Slip, drag and pressure drop in the Kuwabara cell

Model and dimensions

A filter of thickness L consists of parallel fibres of diameter d = 2a and solid fraction α, with 0 < α < 1. Gas of viscosity μ and density ρ crosses them at superficial velocity U. Each fibre rests in a coaxial cell of radius b = a/√α. At the fibre, the tangential velocity equals the slip length s times the shear stress divided by μ. Steady, incompressible continuum flow with this Navier condition is a premise throughout, so every limit below belongs to this model.

Predict: which groups control the drag per fibre length, F?

Seven quantities (F, μ, U, ρ, d, b, s) in three dimensions give four groups: F/(μU), α, z = 2s/d and Re = ρUd/μ. We take creeping flow, Re → 0, so F/(μU) depends on α and z alone.

Solving the cell

Measure θ from the flow direction and put q = r/a. The Stokes equations are solved by

u_r = U(f/q) cos θ, u_θ = −Uf′ sin θ,
f = A/q + Bq + Cq ln q + Dq³,
p = (μU/a)(−2C/q + 8Dq) cos θ,

where p is the pressure relative to a constant. The vorticity is −(U/a)(2C/q + 8Dq) sin θ.

Kuwabara's condition of zero vorticity at r = b gives D = −αC/4. An impermeable fibre requires f(1) = 0, so B = −A − D. Slip requires f′(1) = z[f″(1) − f′(1)], so

A = C(1 − α/2 + αz)/[2(1 + 2z)].

Finally, u_r = U cos θ at r = b gives C = 1/H, with

H = Ku + (1 − α)²w, w = z/(1 + 2z),
Ku = −½ ln α − 3/4 + α − α²/4.

Integrating normal and shear stresses around the fibre gives F = 4πμUC, that is,

F = 4πμU(1 + 2z)/(Ku + 2zKs),
Ks = Ku + (1 − α)²/2 = −½ ln α − 1/4 + α²/4.

The pressure drop balances the drag on a fibre length 4α/(πd²) per unit volume:

Δp = 16μUαL/(d²H).

Small and large slip

Predict: does unlimited slip remove the drag?

It does not. Since dKu/dα = −(1 − α)²/(2α) and Ku vanishes at α = 1, Ku is positive. As z grows, w rises from 0 to ½, so H rises from Ku to the finite value Ks. The ratio of drag to no-slip drag, R = Ku/H, therefore falls steadily from 1 to R∞ = Ku/Ks. In that limit the surface shear stress vanishes, and normal stress carries the drag.

Expanding in z and in 1/z gives

small z: R = 1 − (1 − α)²z/Ku + O(z²),
large z: R = R∞[1 + (1 − α)²/(4zKs) + O(1/z²)].

Predict: is the crossover at z = 1?

Rearranging R gives

R = R∞ + (1 − R∞)/(1 + z/z_h), z_h = Ku/(2Ks).

Half the possible reduction is reached at z_h, which is less than ½.

Open and dense cells

Predict: does slip matter more at small or at large α?

For α → 0,

H = ½ ln(1/α) − 3/4 + w + α/(1 + 2z) + O(α²).

The logarithm dominates, so the fractional reduction 1 − R ≈ 2w/ln(1/α) fades slowly, and z_h tends to ½.

For a thin gas annulus, put ε = 1 − α → 0. Expanding the logarithm gives

H = wε² + ε³/6 + ε⁴/8 + O(ε⁵).

The first two terms cross at z ≈ ε/6, which is also the limiting form of z_h. For z ≪ ε/6 the drag is F ≈ 24πμU/ε³; for z ≫ ε/6 it is F ≈ 4πμU/(wε²). In a dense cell, slip thus changes the exponent of the divergence.

The denser the cell, the earlier and the further the drag falls, as the curves of R = Ku/H against z at four fixed solid fractions α show. Each runs from 1 down to its own nonzero plateau R∞. Each passes its halfway point z_h to the left of the line z = ½, which z_h approaches only as α → 0.

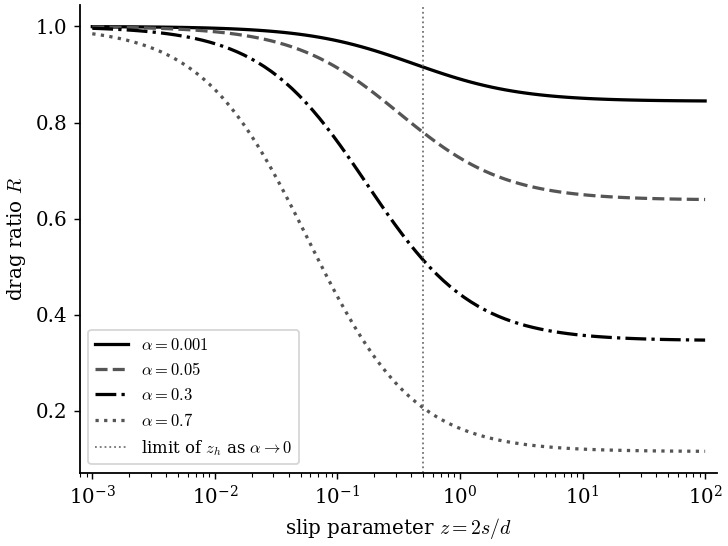

Scaling with diameter

Predict: at fixed α, s, μ, U and L, can thinner fibres lower Δp?

Because z ∝ 1/d,

∂ ln Δp/∂ ln d = −2 + n,
n = 2z(Ks − Ku)/[(1 + 2z)(Ku + 2zKs)].

The correction n vanishes at both extremes of z. It peaks at z = ½√(Ku/Ks), with the value (√Ks − √Ku)/(√Ks + √Ku) < 1. Thinner fibres therefore raise Δp, although it falls further below the no-slip prediction in proportion.

Ceramic fibres in hot nitrogen

Take d = 1 μm, T = 600 K and molecular mass m = 28 amu. The assumed model parameters are pressure P = 100 kPa, μ = 3 × 10⁻⁵ Pa s, α = 0.05, U = 0.1 m/s and L = 0.5 mm. Assume also an ideal gas with slip length

s = (μ/P)√(πk_BT/(2m)),

where k_B is Boltzmann's constant. Then s = 159 nm, z = 0.317 and Re = 0.0019.

The cell has Ku = 0.797, Ks = 1.25, R∞ = 0.639 and z_h = 0.319.

Predict: will either expansion in z serve here?

The setting lies within five percent of the crossover. The full formula gives R = 0.820, while the small-z form gives 0.641 and the large-z form 1.00; both miss by more than a tenth.

With H = 0.972, the model drag is F = 3.88 × 10⁻⁵ N/m. The pressure drop is 1.23 kPa, against 1.51 kPa without slip and 0.961 kPa for unlimited slip.

Predict: does halving d quadruple Δp?

Halving d doubles z, so the factor is 4H(z)/H(2z) = 3.71, less than the no-slip factor of 4.